**Beside the definitions.** A is PDMS, B is polystyrene, and S is a flat, rigid, hydroxyl-terminated PDMS brush. The blocks are treated as separate, immiscible, incompressible melts with constant interfacial tensions. A drop of A sits on S, surrounded by B, and $\theta_A$ is measured through A. Gravity and line tension are left out. The model assumes $\gamma_{AB}=$ 0.006 J/m², $\gamma_{AS}=$ 0.0005 J/m² and $\gamma_{BS}=$ 0.005 J/m². Write $\Delta=\gamma_{BS}-\gamma_{AS}$.

**Beside "partial wetting": a wrong attempt.** *The following argument is wrong.*

1. The tensions satisfy $|\Delta|<\gamma_{AB}$, so A wets S partially.
2. Partial wetting leaves both A and B in contact with S, so S prefers neither.
3. Hence $\Delta=0$, and exchanging B contact for A contact costs no energy.

**The symptom.** Line 3 contradicts the inputs of line 1: subtracting the assumed tensions gives $\Delta=$ 0.00450 J/m², not zero.

**The faulty line.** It is line 2. Coexisting contacts show that the drop neither spreads completely nor detaches. They do not show that the two contacts have equal energy.

**Beside Young's equation: the missing derivation.** Let the drop be a spherical cap with contact radius $a$ and height $h$. Its volume and its free energy, measured from S covered by B, are

$$V=\frac{\pi h(3a^2+h^2)}{6},\qquad F=\pi\gamma_{AB}(a^2+h^2)-\pi\Delta a^2 .$$

The term $-\pi\Delta a^2$ appears because A replaces B over the base. Fixed volume requires

$$\frac{dh}{da}=-\frac{2ah}{a^2+h^2}.$$

The cap geometry gives $\tan(\theta/2)=h/a$, where $\theta$ is the angle through A for any trial shape. Therefore $\cos\theta=(a^2-h^2)/(a^2+h^2)$, and

$$\left.\frac{dF}{da}\right|_V=2\pi a\left(\gamma_{AB}\cos\theta-\Delta\right).$$

Setting this to zero gives

$$\boxed{\cos\theta_A=\frac{\gamma_{BS}-\gamma_{AS}}{\gamma_{AB}}}$$

**Beside the inequality.** At fixed volume $h$ falls as $a$ grows, so $\cos\theta$ rises from $-1$ towards $1$. If $|\Delta|<\gamma_{AB}$, the slope of $F$ changes once, from negative to positive, and the drop has a minimum at finite $a$. If $\Delta\ge\gamma_{AB}$, the slope stays negative and A spreads. If $\Delta\le-\gamma_{AB}$, it stays positive and A detaches.

**Beside "neutral".** Replacing B contact by A contact, with the A–B area held fixed, changes the energy per area by

$$\gamma_{AS}-\gamma_{BS}=-\gamma_{AB}\cos\theta_A .$$

This vanishes if and only if $\theta_A=\pi/2$. Partial wetting is an open interval of $\Delta$; neutrality is its midpoint.

**The size of the error.** For the model brush $\theta_A=$ 41.4°, which is 48.6° below the right angle that neutrality requires. The attempt's exchange energy is zero; the mended one is a gain of 0.00450 J/m² for PDMS contact, or 75% of $\gamma_{AB}$.

The free energy $F$ at fixed drop volume, divided by the value $F_0$ for a detached spherical drop, is plotted against the trial angle $\theta$, with $\Delta/\gamma_{AB}$ held at 0.750 for the model brush and at 0 for a neutral one. Both curves have a minimum at a finite angle, so A wets both brushes partially. Only the neutral minimum lies at the right angle; that of the model brush lies at 41.4°.

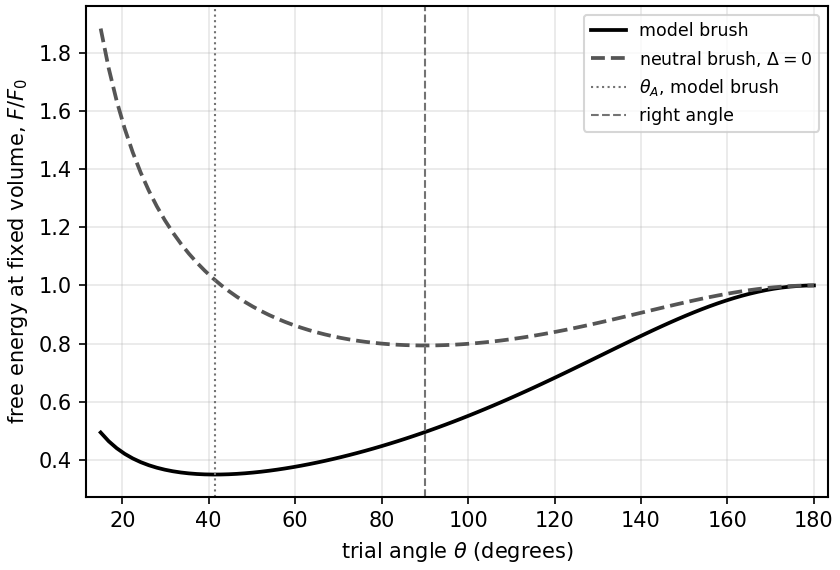

**Beside "orientation".** Perpendicular lamellae of equal width cover half the brush with each block. Parallel lamellae with PDMS at the brush cover all of it with PDMS. The brush term therefore favours the parallel state by $\Delta/2=$ 0.00225 J/m², a bias that the wrong attempt sets to zero.